\section*{Variational shift contribution to the kinetic isotope effect}

\subsection*{Statement}

When the dividing surface of transition-state theory is placed so as to minimise the rate constant, its position depends on the nuclear masses, and the kinetic isotope effect acquires a factor that the saddle-point calculation lacks. This factor is obtained under four premises, with $\beta=1/k_BT$.

\begin{enumerate}
\item[P1.] The nuclei move on one Born--Oppenheimer potential $V$, common to all isotopologues. It has a first-order saddle point at energy $V^\ddagger$ above the reactant minimum, which is the zero of energy. The reactants are in thermal equilibrium at temperature $T$. The centre-of-mass motion is removed, and there is no overall rotation.

\item[P2.] Each isotopologue is described in its own mass-weighted normal coordinates, with origin at the saddle: $s$ along the unstable mode, of imaginary frequency $i\Omega$, and $q_1,\dots,q_n$ along the stable modes. The coordinate $s$ increases towards products. The trial dividing surfaces are the planes $s=\text{const}$, each taken to separate reactants from products.

\item[P3.] Motion along $s$ is classical, without tunnelling. Motion within a plane is harmonic and quantised, with frequencies $\omega_i(s)$ about the minimum $U(s)$ of $V$ on that plane. The plane is assigned the rate constant
\begin{equation}\label{eq:k}
k(s)=\frac{k_BT}{h\Phi_R}\,e^{-\beta G(s)},
\end{equation}
\begin{equation}\label{eq:G}
G(s)=U(s)+k_BT\sum_i\ln\bigl[2\sinh u_i(s)\bigr],\qquad u_i=\frac{\hbar\omega_i}{2k_BT}.
\end{equation}
Here $\Phi_R$ is the reactant partition function, per unit length for a collinear collision. The function $G$ is the generalised free energy of activation up to a term independent of $s$. The conventional rate constant is $k^{\mathrm{TST}}=k(0)$, and the canonical variational one, $k^{\mathrm{CVT}}$, is the minimum of $k(s)$.

\item[P4.] On the interval searched, which contains $s=0$ and $s=g/K$, the free energy is represented by its second-order expansion
\begin{equation}\label{eq:quad}
G(s)=G_0+gs-\tfrac12Ks^2,\qquad K>0.
\end{equation}
\end{enumerate}

\paragraph{(a) Shift of the bottleneck.} The bottleneck $s^*$, the gain $\Delta$ in free energy and the reduction $\Gamma$ of the rate constant are
\begin{equation}\label{eq:shift}
s^*=\frac gK,\qquad \Delta=\frac{1}{2}\frac{g^2}{K},\qquad
\Gamma=\frac{k^{\mathrm{CVT}}}{k^{\mathrm{TST}}}=e^{-\beta\Delta}\le1.
\end{equation}

\paragraph{(b) Isotope effect.} With $\mathrm{KIE}=k_{\mathrm{lt}}/k_{\mathrm{hv}}$ for a light and a heavy isotopologue,
\begin{equation}\label{eq:kie}
\mathrm{KIE}^{\mathrm{CVT}}=\eta\,\mathrm{KIE}^{\mathrm{TST}},\qquad
\eta=\exp\left[-\frac{1}{2k_BT}\left(\frac{g_{\mathrm{lt}}^2}{K_{\mathrm{lt}}}-\frac{g_{\mathrm{hv}}^2}{K_{\mathrm{hv}}}\right)\right].
\end{equation}

\paragraph{(c) Slope and curvature.} Let $\ell_i(s)=\ln[\omega_i(s)/\omega_i(0)]$, and let primes denote derivatives with respect to $s$ at the saddle. Then
\begin{equation}\label{eq:gK}
g=\sum_iE_i\ell_i',\qquad
K=\Omega^2-\sum_i\bigl(E_i\ell_i''+D_i\ell_i'^{\,2}\bigr),
\end{equation}
where $E_i$ and $D_i$ are the values at $u=u_i(0)$ of
\begin{equation}\label{eq:ED}
E=k_BT\,u\coth u,\qquad D=k_BT\left(u\coth u-\frac{u^2}{\sinh^2u}\right).
\end{equation}

\paragraph{(d) Sign.} Suppose that the substitution divides all masses by the same number $\lambda^2<1$, and that $K$ stays positive for all masses in between. Then $\eta<1$ in two cases: at any temperature if a single frequency depends on $s$ and its slope is not zero; and for any number of modes in the zero-point limit $u_i\to\infty$, if the total zero-point energy has a nonzero slope. In the classical limit $u_i\to0$, $\eta\to1$. Outside these conditions $\eta$ can exceed unity.

\subsection*{Proof}

\paragraph{The rate constant of a plane.} In mass-weighted coordinates the classical Hamiltonian is $\tfrac12p_s^2+\tfrac12\sum_ip_i^2+V$, and the velocity normal to a plane is $p_s$. The equilibrium flux through the plane towards products, divided by the reactant concentrations, is
\begin{equation}\label{eq:flux}
k_{\mathrm{cl}}(s)=\frac{Q(s)}{h\Phi_R}\int_0^\infty p_s\,e^{-\beta p_s^2/2}\,dp_s
=\frac{k_BT}{h}\,\frac{Q(s)}{\Phi_R},
\end{equation}
with the partition function of the plane
\begin{equation}
Q(s)=\frac1{h^n}\int d^nq\,d^np\;\exp\Bigl[-\beta\Bigl(\tfrac12\sum_ip_i^2+V(s,q)\Bigr)\Bigr].
\end{equation}
Every reactive trajectory crosses the plane forwards at least once, and any further forward crossing, reactive or not, adds a positive amount to the flux. Hence $k_{\mathrm{cl}}(s)$ is an upper bound to the classical rate constant for each $s$, and the smallest value is the best bound in the family. This is the reason for minimising.

For harmonic motion within the plane, $Q(s)$ is $e^{-\beta U(s)}$ times one oscillator partition function per mode. Premise P3 takes the quantum form for each of these,
\begin{equation}
\sum_{v=0}^\infty e^{-(2v+1)u_i}=\frac1{2\sinh u_i},
\end{equation}
and likewise for the reactant vibrations. Then $Q=e^{-\beta G}$ with $G$ from Eq.~\eqref{eq:G}, and Eq.~\eqref{eq:flux} becomes Eq.~\eqref{eq:k}. For this quantised expression the minimisation is part of the premise.

\paragraph{Proof of (a).} The prefactor in Eq.~\eqref{eq:k} is independent of $s$, so the minimum of $k$ lies at the maximum of $G$. Completing the square in Eq.~\eqref{eq:quad} gives
\begin{equation}
G(s)=G_0+\frac{1}{2}\frac{g^2}{K}-\frac K2\left(s-\frac gK\right)^2.
\end{equation}
Since $K>0$, the last term is negative except at $s=g/K$, where it vanishes. The maximum is therefore $G_0+\Delta$, and $k(s^*)/k(0)=e^{-\beta\Delta}$. The sign of $g$ fixes the side of the saddle on which the bottleneck lies; the rate constant falls for either sign.

If the planes are relabelled by $\sigma=\kappa s$ with a constant $\kappa>0$, then $g$ becomes $g/\kappa$ and $K$ becomes $K/\kappa^2$. Thus $\Delta$ does not depend on the scale of the coordinate, and each isotopologue may be given its own scale.

\paragraph{Proof of (b).} Equation~\eqref{eq:shift} applies to each isotopologue separately, so
\begin{equation}
\frac{k_{\mathrm{lt}}^{\mathrm{CVT}}}{k_{\mathrm{hv}}^{\mathrm{CVT}}}
=\frac{k_{\mathrm{lt}}^{\mathrm{TST}}}{k_{\mathrm{hv}}^{\mathrm{TST}}}\,
e^{-\beta(\Delta_{\mathrm{lt}}-\Delta_{\mathrm{hv}})}.
\end{equation}
Inserting $\Delta=\tfrac12g^2/K$ gives Eq.~\eqref{eq:kie}. The reactant partition functions and $G_0$ are contained in the conventional ratio and do not enter $\eta$. The same steps apply to the ratio of two isotopic channels of one reactant.

\paragraph{Proof of (c).} In normal coordinates $V$ has no term proportional to $sq_i$. The conditions $\partial V/\partial q_i=0$ therefore place the minimum on a plane at $q_i=O(s^2)$, and
\begin{equation}
U(s)=V^\ddagger-\tfrac12\Omega^2s^2+O(s^3).
\end{equation}
So $U'=0$ and $U''=-\Omega^2$: the slope of $G$ at the saddle comes from the vibrations. For the free energy $F=k_BT\ln(2\sinh u)$ of one mode, differentiation gives
\begin{equation}
u\frac{dF}{du}=E,\qquad u\frac{dE}{du}=D,
\end{equation}
with $E$ and $D$ as in Eq.~\eqref{eq:ED}. Because $\ln u_i(s)=\ln u_i(0)+\ell_i(s)$, the chain rule yields $F_i'=E_i\ell_i'$ and $F_i''=E_i\ell_i''+D_i\ell_i'^{\,2}$. Summing over the modes and using $g=G'$ and $K=-G''$ gives Eq.~\eqref{eq:gK}.

\paragraph{Proof of (d).} Dividing all masses by $\lambda^2$ multiplies every mass-weighted coordinate by $1/\lambda$ and every frequency by $\lambda$. The planes remain the same sets of nuclear geometries. By the scale invariance of $\Delta$, they may be labelled for all masses by the coordinate $s$ of the light system. The quantities $\Omega^2=-U''$, $\ell_i'$ and $\ell_i''$ in Eq.~\eqref{eq:gK} are then common to all, and the masses enter through $u_i\to\lambda u_i$. The light system has $\lambda=1$, so $\eta<1$ follows if $\Delta$ increases with $\lambda$.

Take first a single varying frequency, and let a dot denote $d/d\ln\lambda$, which acts on $E$ and $D$ as $u\,d/du$. From $g=E\ell'$ and $\dot E=D$,
\begin{equation}
\frac{\dot\Delta}{\Delta}=\frac{2\dot g}{g}-\frac{\dot K}{K}
=\frac{2D}{E}+\frac{D\ell''+\dot D\,\ell'^{\,2}}{K}.
\end{equation}
Eliminating $\ell''$ by $E\ell''=\Omega^2-K-D\ell'^{\,2}$ gives
\begin{equation}\label{eq:mono}
\frac{\dot\Delta}{\Delta}=\frac DE\,\frac{K+\Omega^2}{K}
+\frac{E\ell'^{\,2}}{K}\,u\frac{d}{du}\!\left(\frac DE\right),
\qquad \frac DE=1-\frac{2u}{\sinh2u}.
\end{equation}
The function $\sinh(2u)/2u$ is a power series in $u^2$ with positive coefficients and leading term 1. Hence $D/E$ is positive and increases with $u$. Both terms in Eq.~\eqref{eq:mono} are positive, and $\Delta$ increases with $\lambda$.

In the zero-point limit each $F_i$ reduces to $\hbar\omega_i/2$. With $Z(s)=\sum_i\hbar\omega_i(s)/2$ for the light system, $g=\lambda Z'$ and $K=\Omega^2-\lambda Z''$, so that
\begin{equation}
\Delta=\frac{\lambda^2Z'^{\,2}}{2(\Omega^2-\lambda Z'')},\qquad
\frac{d\Delta}{d\lambda}=\frac{\lambda Z'^{\,2}}{2}\,\frac{K+\Omega^2}{K^2}>0.
\end{equation}
The steeper zero-point slope of the light system thus gives it the larger $\Delta$, whatever the sign of $Z''$.

In the classical limit $E_i\to k_BT$ and $D_i\to0$. Then $g$ and $K$ lose their dependence on $\lambda$, and $\eta\to1$.

Finally, take two modes of different frequency at finite temperature, with opposite slopes chosen so that $E_1\ell_1'+E_2\ell_2'=0$ for the light system. The derivative of $\ln(E_1/E_2)$ with respect to $\ln\lambda$ is $D_1/E_1-D_2/E_2$, which keeps one sign because $D/E$ increases with $u$. The cancellation is therefore lost in the heavy system. It follows that $\Delta_{\mathrm{hv}}>\Delta_{\mathrm{lt}}=0$ and $\eta>1$. The illustration below gives $\eta>1$ with a single mode, when the masses are not scaled uniformly.

\subsection*{Illustration: a collinear model of O($^3$P) + H$_2$, HD and D$_2$}

\paragraph{The model.} An oxygen atom abstracts atom A from a molecule AB of hydrogen process gas, with the three atoms on a line in the order O, A, B. Each rate constant refers to one specified end of the molecule. The reaction proceeds on one potential, with an electronic weight common to all isotopologues. Let $\delta r_1$ and $\delta r_2$ be the displacements of the O--A and A--B distances from the saddle, and put $x=(\delta r_2-\delta r_1)/\sqrt2$ and $y=(\delta r_1+\delta r_2)/\sqrt2$. In a neighbourhood of the saddle that contains the bottleneck, the potential is taken as
\begin{equation}\label{eq:V}
V=V^\ddagger-\tfrac12ax^2+\tfrac12(f+cx)\,y^2.
\end{equation}
The assumed parameters are $a=4$~eV\,\AA$^{-2}$, $f=20$~eV\,\AA$^{-2}$ and $c=-80$~eV\,\AA$^{-3}$. The reactant molecule is harmonic, with an assumed force constant $f_R=35$~eV\,\AA$^{-2}$. The masses of H, D and O are 1.008, 2.014 and 15.995~amu, and $T=300$~K. All results below belong to this model.

\paragraph{Normal coordinates.} In terms of the atomic displacements $z_j$ along the line, $x=(z_O-2z_A+z_B)/\sqrt2$ and $y=(z_B-z_O)/\sqrt2$. The internal kinetic energy is therefore $\tfrac12W_{xx}p_x^2+W_{xy}p_xp_y+\tfrac12W_{yy}p_y^2$, with
\begin{equation}\label{eq:W}
\begin{gathered}
W_{xx}=\frac12\left(\frac1{m_O}+\frac4{m_A}+\frac1{m_B}\right),\\
W_{yy}=\frac12\left(\frac1{m_O}+\frac1{m_B}\right),\qquad
W_{xy}=\frac12\left(\frac1{m_B}-\frac1{m_O}\right).
\end{gathered}
\end{equation}
Let $\omega_0$ be the stable frequency at the saddle, and write $\sigma=\Omega s$, $\rho=\omega_0q$, $C=\cosh\theta$ and $S=\sinh\theta$. The substitution
\begin{equation}
\sqrt a\,x=C\sigma+S\rho,\qquad \sqrt f\,y=S\sigma+C\rho
\end{equation}
turns the quadratic part of $V$ into $(\rho^2-\sigma^2)/2$ for any $\theta$. The coordinates $s$ and $q$ have unit mass and no kinetic coupling when $aW_{xx}=C^2\Omega^2+S^2\omega_0^2$, $fW_{yy}=S^2\Omega^2+C^2\omega_0^2$ and $\sqrt{af}\,W_{xy}=SC(\Omega^2+\omega_0^2)$. The sum and difference of the first two conditions, together with the third, give
\begin{equation}\label{eq:modes}
\begin{gathered}
\tanh2\theta=\frac{2\sqrt{af}\,W_{xy}}{aW_{xx}+fW_{yy}},\qquad
\omega_0^2-\Omega^2=fW_{yy}-aW_{xx},\\
\omega_0^2+\Omega^2=\sqrt{(aW_{xx}+fW_{yy})^2-4afW_{xy}^2}.
\end{gathered}
\end{equation}

\paragraph{Slope and curvature.} With $b=c/(f\sqrt a)$, Eq.~\eqref{eq:V} becomes
\begin{equation}\label{eq:Vn}
V=V^\ddagger+\tfrac12(\rho^2-\sigma^2)+\tfrac16\bigl(A_0\sigma^3+3A_1\sigma^2\rho+3A_2\sigma\rho^2+A_3\rho^3\bigr),
\end{equation}
where $A_0=3bCS^2$, $A_1=bS(2+3S^2)$, $A_2=bC(1+3S^2)$ and $A_3=3bSC^2$. On a plane of fixed $\sigma$, the condition $\partial V/\partial\rho=0$ is the quadratic equation $A_3\rho^2+2(1+A_2\sigma)\rho+A_1\sigma^2=0$. Its root $\rho_m$ that vanishes at the saddle, and the curvature $w=\partial^2V/\partial\rho^2$ there, are
\begin{equation}\label{eq:w}
\rho_m=-\frac{A_1\sigma^2}{1+A_2\sigma+w},\qquad
w=\frac{\omega(\sigma)^2}{\omega_0^2}=\sqrt{(1+A_2\sigma)^2-A_1A_3\sigma^2}.
\end{equation}
The planes are now labelled by $\sigma$, so that $\Omega^2$ in Eq.~\eqref{eq:gK} is replaced by 1. From $\ell=\tfrac12\ln w$ follow $\ell'=A_2/2$ and $\ell''=-(A_2^2+A_1A_3)/2$, and hence
\begin{equation}\label{eq:model}
g=\tfrac12EA_2,\qquad K=1+\tfrac12E\,(A_2^2+A_1A_3)-\tfrac14DA_2^2,
\end{equation}
with $E$ and $D$ evaluated at $u_0=\hbar\omega_0/2k_BT$.

\paragraph{Conventional rate constant.} The reactants have the translational reduced mass $\mu=m_O(m_A+m_B)/(m_O+m_A+m_B)$ and the frequency $\omega_R=\sqrt{f_R(1/m_A+1/m_B)}$. With $u_R=\hbar\omega_R/2k_BT$, their partition function per unit length is $\Phi_R=h^{-1}\sqrt{2\pi\mu k_BT}/(2\sinh u_R)$. Equation~\eqref{eq:k} gives
\begin{equation}\label{eq:tst}
k^{\mathrm{TST}}=\sqrt{\frac{k_BT}{2\pi\mu}}\;\frac{\sinh u_R}{\sinh u_0}\,e^{-\beta V^\ddagger},
\end{equation}
and $V^\ddagger$ cancels from every isotopic ratio.

\paragraph{Results.} Equations~\eqref{eq:modes}, \eqref{eq:model} and \eqref{eq:shift} give the first table, in which the transferred atom is written first in each molecule. The last column dispenses with P4: it is the gain found by inserting Eqs.~\eqref{eq:Vn} and \eqref{eq:w} into Eq.~\eqref{eq:G} and maximising numerically near the saddle.

\begin{center}
\begin{tabular}{lcccccccc}
\hline
Reaction & $\hbar\omega_0$ & $\theta$ & $g$ & $K$ & $\sigma^*$ & $\Delta$ & $\Gamma$ & $\Delta_{\mathrm{full}}$\\
 & meV & & eV$^{1/2}$ & & eV$^{1/2}$ & meV & & meV\\
\hline
1: O + HH & 201 & 0.214 & $-0.117$ & 1.20 & $-0.0977$ & 5.73 & 0.801 & 5.92\\
2: O + HD & 149 & 0.136 & $-0.0800$ & 1.11 & $-0.0723$ & 2.89 & 0.894 & 2.93\\
3: O + DH & 199 & 0.275 & $-0.127$ & 1.27 & $-0.0997$ & 6.34 & 0.783 & 6.68\\
4: O + DD & 148 & 0.190 & $-0.0841$ & 1.13 & $-0.0741$ & 3.12 & 0.886 & 3.17\\
\hline
\end{tabular}
\end{center}

Since $c<0$, each slope $g$ is negative, and each bottleneck moves towards the reactants, where the stable mode is stiffer. Equations~\eqref{eq:tst} and \eqref{eq:kie} give the isotope effects; $\eta_{\mathrm{full}}$ is formed from $\Delta_{\mathrm{full}}$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Ratio & $\mathrm{KIE}^{\mathrm{TST}}$ & $\eta$ & $\mathrm{KIE}^{\mathrm{CVT}}$ & $\eta_{\mathrm{full}}$\\
\hline
$k_1/k_4$ & 10.1 & 0.904 & 9.09 & 0.899\\
$k_1/k_2$ & 1.76 & 0.896 & 1.58 & 0.891\\
$k_1/k_3$ & 4.58 & 1.024 & 4.69 & 1.030\\
$k_2/k_3$ & 2.60 & 1.142 & 2.97 & 1.156\\
\hline
\end{tabular}
\end{center}

None of these pairs is a uniform scaling of the masses, because the oxygen mass is fixed, so the direction of each correction has to be calculated. In all four, $\eta$ and $\eta_{\mathrm{full}}$ lie on the same side of unity.

The free-energy maximum is about twice as high above $G_0$ when the departing atom is H (reactions 1 and 3) as when it is D (reactions 2 and 4), as the second-order profiles $G(\sigma)-G_0=g\sigma-\tfrac12K\sigma^2$ at $T=300$~K show. Each curve peaks on the reactant side of the saddle at the height $\Delta$, and the difference between two peak heights fixes $\eta$ for that pair. Deuterating the transferred atom raises the peak slightly, so that reaction 3 has the highest.

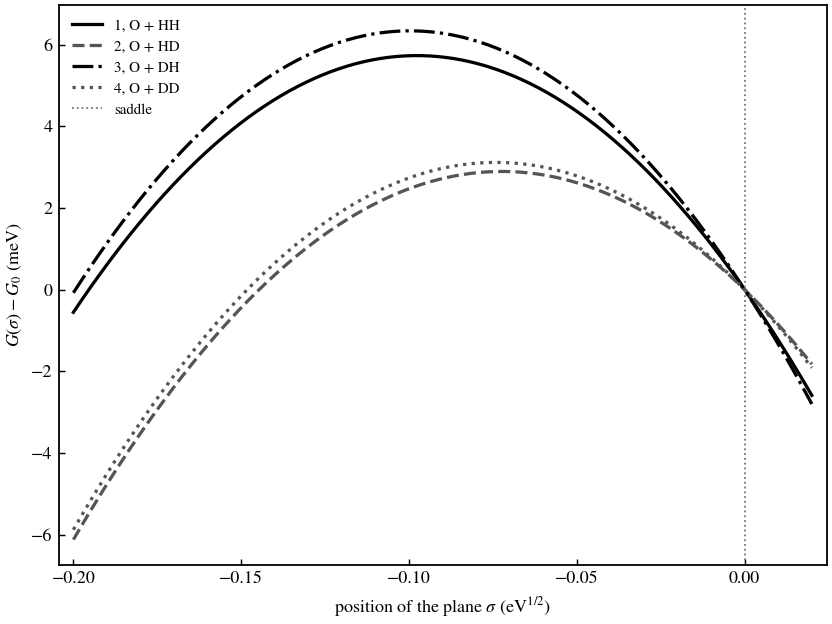

Deuterating the departing atom B lowers both $\omega_0$ and $\theta$, and with them $|g|$ and $\Delta$. Deuterating the transferred atom A lowers $W_{xx}$ and leaves $W_{yy}$ and $W_{xy}$ unchanged, by Eq.~\eqref{eq:W}. It therefore raises $\theta$ and $|A_2|$. This outweighs the accompanying fall of $\omega_0$ and rise of $K$, so that $\Delta_3>\Delta_1$ although reaction 3 has the heavier reactant. In this model the variational shift lowers the H$_2$/D$_2$ isotope effect by 9.6\,\% and raises the OH/OD branching ratio $k_2/k_3$ of HD by 14\,\%.